# Why does W/2, and not W, appear in the solubility of Sb in liquid Ga at 750 K?

**Question.** I have a gallium-rich melt in equilibrium with solid GaSb at 750 K, and I want the mole fraction of antimony in the melt. I treat the liquid as a regular solution whose excess Gibbs energy per mole of atoms is $Wx(1-x)$, with $x$ the mole fraction of Sb and $W$ a constant. Moving one mole of Sb from pure liquid Sb into nearly pure liquid Ga then costs an excess Gibbs energy $W$. So I expected the solubility to carry a factor $\exp(-W/RT)$. My algebra gives $\exp(-W/2RT)$ instead. Which one is right, what heat of solution follows from it, and how much Sb does the melt hold?

---

**Answer.** Your algebra is right. With $S$ the entropy of fusion of the compound and $T_m$ its melting temperature, the dilute solubility is

$$x_0=\frac14\,e^{S/R}\exp\!\left[-\frac{S\,T_m+W/2}{RT}\right],$$

and the apparent heat of solution is the heat of fusion plus $W/2$. The other half of $W$ is already contained in the heat of fusion, because the compound melts to a liquid in which the two elements are mixed. The problems below build this up step by step.

**Premises and conventions**

- III and V stand for the two elements, here Ga and Sb. The liquid has mole fractions $1-x$ of III and $x$ of V.
- The solid is the stoichiometric compound III-V. One mole of it contains one mole of each element.
- $S$ and the heat of fusion refer to one mole of compound, thus to two moles of atoms. $W$ refers to one mole of atoms.
- $S$ does not depend on temperature, and neither does $W$, except in Problem 5(c).
- The pressure is fixed, and $T<T_m$.

## Problem 1: the chemical potentials in the melt

*The Gibbs energy of the liquid per mole of atoms is*

$$g=(1-x)\mu_{III}^\circ+x\mu_V^\circ+RT\,[x\ln x+(1-x)\ln(1-x)]+Wx(1-x),$$

*where $\mu^\circ$ denotes a pure liquid element. Find the two chemical potentials.*

**Solution.** For $n_{III}$ and $n_V$ moles, the total Gibbs energy is $(n_{III}+n_V)\,g(x)$ with $x=n_V/(n_{III}+n_V)$. Differentiation with respect to each amount gives

$$\mu_V=g+(1-x)\frac{dg}{dx},\qquad \mu_{III}=g-x\frac{dg}{dx}.$$

The excess part of $g$ has the derivative $W(1-2x)$. Its contribution to $\mu_V$ is therefore

$$Wx(1-x)+(1-x)W(1-2x)=W(1-x)^2,$$

and its contribution to $\mu_{III}$ is

$$Wx(1-x)-xW(1-2x)=Wx^2.$$

The ideal part gives the logarithms, so that

$$\mu_V=\mu_V^\circ+RT\ln x+W(1-x)^2,$$
$$\mu_{III}=\mu_{III}^\circ+RT\ln(1-x)+Wx^2.$$

For $x\to0$ the excess term of V tends to $W$. This is the cost named in the question, and it is measured from pure liquid V.

## Problem 2: the Gibbs energy of fusion below the melting point

*Find the Gibbs energy needed to turn one mole of solid compound into undercooled liquid of the same composition at $T<T_m$.*

**Solution.** Let $\Delta G(T)$ be the Gibbs energy of the stoichiometric liquid minus that of the solid. At fixed pressure $d\Delta G/dT=-S$, and at the melting point $\Delta G(T_m)=0$. Integration from $T$ to $T_m$ with constant $S$ gives

$$\Delta G(T)=\int_T^{T_m}S\,dT'=S\,(T_m-T).$$

The enthalpy of fusion is

$$\Delta H=\Delta G+TS=S\,T_m,$$

which does not depend on $T$. The constancy of $S$ means that the stoichiometric liquid and the solid have equal heat capacities.

The end state of this step is the mixed liquid with $x=1/2$, not a pair of separate pure liquids. Problem 5 uses this point again.

## Problem 3: the liquidus

*Combine the two results into an equation for the composition of the melt that is in equilibrium with the compound.*

**Solution.** When a small amount of compound dissolves, equal amounts of III and V enter the melt. Equilibrium therefore requires

$$\mu_{III}(x)+\mu_V(x)=\mu_s,$$

where $\mu_s$ is the Gibbs energy of one mole of solid compound. Problem 2 fixes $\mu_s$ relative to the stoichiometric liquid:

$$\mu_{III}(\tfrac12)+\mu_V(\tfrac12)-\mu_s=S\,(T_m-T).$$

Subtracting this from the equilibrium condition removes $\mu_s$ and both $\mu^\circ$:

$$RT\ln[4x(1-x)]+W\left[(1-x)^2+x^2-\tfrac12\right]=-S\,(T_m-T).$$

The subtracted $1/2$ is the sum of the two excess terms at $x=1/2$, namely $W/4+W/4$. The square bracket equals $(1-2x)^2/2$, and so

$$4x(1-x)=\exp\!\left[-\frac{S\,(T_m-T)+\tfrac12W(1-2x)^2}{RT}\right].$$

*How many III-rich solutions are there?* Put $u=4x(1-x)$, which rises from 0 to 1 as $x$ goes from 0 to $1/2$. Since $(1-2x)^2=1-u$, the liquidus reads

$$\ln u+\frac{W}{2RT}(1-u)=-\frac{S\,(T_m-T)}{RT}.$$

The derivative of the left side is $1/u-W/(2RT)$. For $W\le2RT$ it is positive throughout $0<u<1$. The left side then rises steadily from $-\infty$ to 0, while the right side is a fixed negative number. There is thus one solution $u$, and it belongs to one composition with $x<1/2$. The second composition, $1-x$, lies on the V-rich side.

## Problem 4: the dilute limit

*Find $x$ far on the III-rich side.*

**Solution.** Insert $(1-2x)^2=1-4x(1-x)$ into the exponent of the liquidus and divide by $4(1-x)$. Without any approximation,

$$x=x_0\,\frac{\exp[2Wx(1-x)/RT]}{1-x},$$

$$x_0=\frac14\exp\!\left[-\frac{S\,(T_m-T)+W/2}{RT}\right].$$

The factor behind $x_0$ tends to 1 when $x\ll1$ and $2|W|x\ll RT$. Under these two conditions $x\approx x_0$. Separating the part of the exponent that does not depend on temperature gives

$$x_0=\frac14\,e^{S/R}\exp\!\left[-\frac{S\,T_m+W/2}{RT}\right].$$

The prefactor $1/4$ comes from the stoichiometric reference liquid, in which the product of the two mole fractions is $1/4$.

## Problem 5: the apparent heat of solution

*(a) Find the heat that a plot of $\ln x_0$ against $1/T$ yields. (b) Obtain the same heat from an enthalpy balance, without using the liquidus. (c) Find what changes if $W=a-bT$ with constants $a$ and $b$.*

**Solution (a).** The apparent heat is defined by the slope:

$$L=-R\,\frac{d\ln x_0}{d(1/T)}=S\,T_m+\frac W2.$$

**Solution (b).** Since $W$ does not depend on temperature, the excess entropy of the liquid is zero, and the excess Gibbs energy is also the enthalpy of mixing. For $n_{III}$ and $n_V$ moles this enthalpy is

$$H_{mix}=W\,\frac{n_{III}\,n_V}{n_{III}+n_V}.$$

Dissolve one mole of compound in $N$ moles of pure liquid III, in two steps.

1. Melt the compound to stoichiometric liquid. This takes $S\,T_m$. The liquid formed contains one mole of each element, so its enthalpy of mixing is $W/2$.
2. Pour this liquid into the $N$ moles of III. The final melt contains $N+1$ moles of III and one mole of V, so its enthalpy of mixing is $W(N+1)/(N+2)$.

The second step therefore takes

$$W\,\frac{N+1}{N+2}-\frac W2\;\longrightarrow\;\frac W2\qquad(N\to\infty).$$

The sum of both steps is $S\,T_m+W/2$, in agreement with (a).

This resolves the puzzle in the question. The final state does carry the full $W$ per mole of V. The starting point of step 2 is a mixed liquid that already carries $W/2$, and the difference is what remains to be paid. A positive $W$ raises the heat of solution above the heat of fusion, and a negative $W$ lowers it.

**Solution (c).** In Problems 1 to 4, $W$ enters through its value at the temperature $T$ alone, so their results hold with that value. Inserting $W=a-bT$ into $x_0$ gives

$$x_0=\frac14\exp\!\left[\frac{S+b/2}{R}\right]\exp\!\left[-\frac{S\,T_m+a/2}{RT}\right].$$

The slope now yields $S\,T_m+a/2$, and $b$ moves into the prefactor. The statement "heat of fusion plus $W/2$" thus rests on a constant $W$. For a linear $W$, its enthalpy part $a$ takes the place of $W$.

## Problem 6: the first correction at finite concentration

*(a) Find the next term of $x$ in powers of $x_0$. (b) Find the apparent heat given by the slope of the full liquidus at a finite $x$.*

**Solution (a).** Write $\omega=W/RT$. To first order in $x$, the factor behind $x_0$ in Problem 4 is $1+(1+2\omega)x$. Replacing $x$ by $x_0$ inside this small term gives

$$x=x_0\,[1+(1+2\omega)\,x_0]+O(x_0^3).$$

The 1 in the round bracket comes from the ideal term $RT\ln(1-x)$ of $\mu_{III}$. The $2\omega$ comes from the change of the excess terms with composition. To this order the dilute law gives too small a solubility if $W>-RT/2$.

**Solution (b).** The logarithm of the relation in Problem 4 is

$$\ln x+\ln(1-x)-2\omega x(1-x)=\ln x_0.$$

Apply $-R\,d/d(1/T)$ to both sides and call the result for the first term $h=-R\,d\ln x/d(1/T)$. The second term gives $-hx/(1-x)$. In the third term both $\omega$ and $x$ vary, and it gives $2Wx(1-x)-2\omega x(1-2x)h$. The right side gives $L$. Collecting the terms in $h$,

$$h=\frac{L-2Wx(1-x)}{(1-2x)\left[\dfrac{1}{1-x}-2\omega x\right]}.$$

For $x\to0$ this returns $h=L$, as it must.

## Problem 7: Sb in liquid Ga at 750 K

*Take a model Ga–Sb system with an assumed melting temperature of the compound $T_m=$ 980 K, an assumed entropy of fusion $S=$ 65 J/(mol K) and an assumed constant $W=$ 2 kJ/mol. (a) Find the Sb content of the melt at 750 K. (b) Find the apparent heat of solution. (c) Find the mass of GaSb that saturates 10 g of Ga at this temperature, and the mass that crystallises when the saturated melt is cooled to 740 K in equilibrium and without loss of material.*

All results below belong to this model.

**Solution (a).** The two parts of the exponent are

- fusion: $S\,(T_m-T)/RT=$ 2.40,
- interaction: $W/(2RT)=$ 0.160.

With these, the dilute law gives

$x_0=$ 0.01937.

Since $W/RT=$ 0.321 is below 2, Problem 3 guarantees a single III-rich solution of the full liquidus. The three levels of the calculation compare as follows.

| Equation | Mole fraction of Sb at 750 K |
|---|---|
| dilute law $x_0$ | 0.01937 |
| with the first correction | 0.01998 |
| full liquidus, solved numerically | 0.02001 |

The dilute law lies below the full liquidus by 3.2 percent, and the first correction removes most of this difference. If $\exp(-W/RT)$ were used in place of $\exp(-W/2RT)$, the dilute solubility would be multiplied by a further 0.852.

$W$ is varied in the plot, while $T=$ 750 K, $T_m=$ 980 K and $S=$ 65 J/(mol K) are held fixed. The dilute law with $W/2$ stays close to the full liquidus for both signs of $W$. With $W$ in place of $W/2$ the curve is too steep, and it meets the dilute law only at $W=0$.

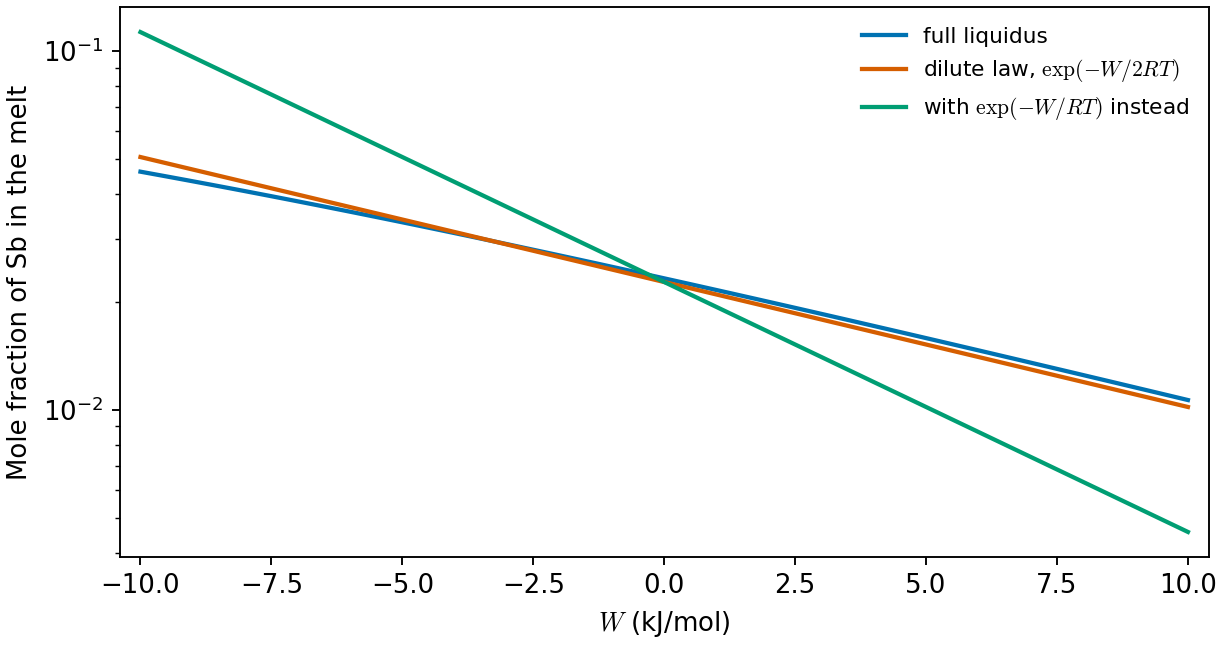

**Solution (b).** The heat of fusion is $S\,T_m=$ 63.7 kJ/mol. Adding $W/2=$ 1 kJ/mol gives the apparent heat of solution in the dilute limit,

$L=$ 64.7 kJ/mol.

The slope of the full liquidus at 750 K, from Problem 6(b), corresponds to $h=$ 66.8 kJ/mol. A heat read from the slope at this temperature is thus larger than $L$, although $W$ and $S$ are constant.

**Solution (c).** Let $n$ moles of GaSb dissolve in $n_{Ga}$ moles of Ga. The melt then contains $n_{Ga}+n$ moles of Ga and $n$ moles of Sb, so

$$x=\frac{n}{n_{Ga}+2n},\qquad n=n_{Ga}\,\frac{x}{1-2x}.$$

With the atomic masses $M_{Ga}=$ 69.723 amu and $M_{Sb}=$ 121.76 amu, the dissolved mass of compound is

$$m=m_{Ga}\,\frac{M_{Ga}+M_{Sb}}{M_{Ga}}\,\frac{x}{1-2x}.$$

The full liquidus gives the following values.

| Temperature (K) | Mole fraction of Sb | Dissolved GaSb (g) |
|---|---|---|
| 750 | 0.0200 | 0.573 |
| 740 | 0.0173 | 0.493 |

The compound that crystallises takes equal amounts of Ga and Sb out of the melt. The formula for $m$ therefore holds at both temperatures with the same initial mass $m_{Ga}$, and the crystallised mass is the difference of the two entries, 0.080 g.

For the model melt at 750 K, the answer to the question is therefore an Sb mole fraction of 0.0200, with half of $W$ in the exponent and a dilute heat of solution of 64.7 kJ/mol.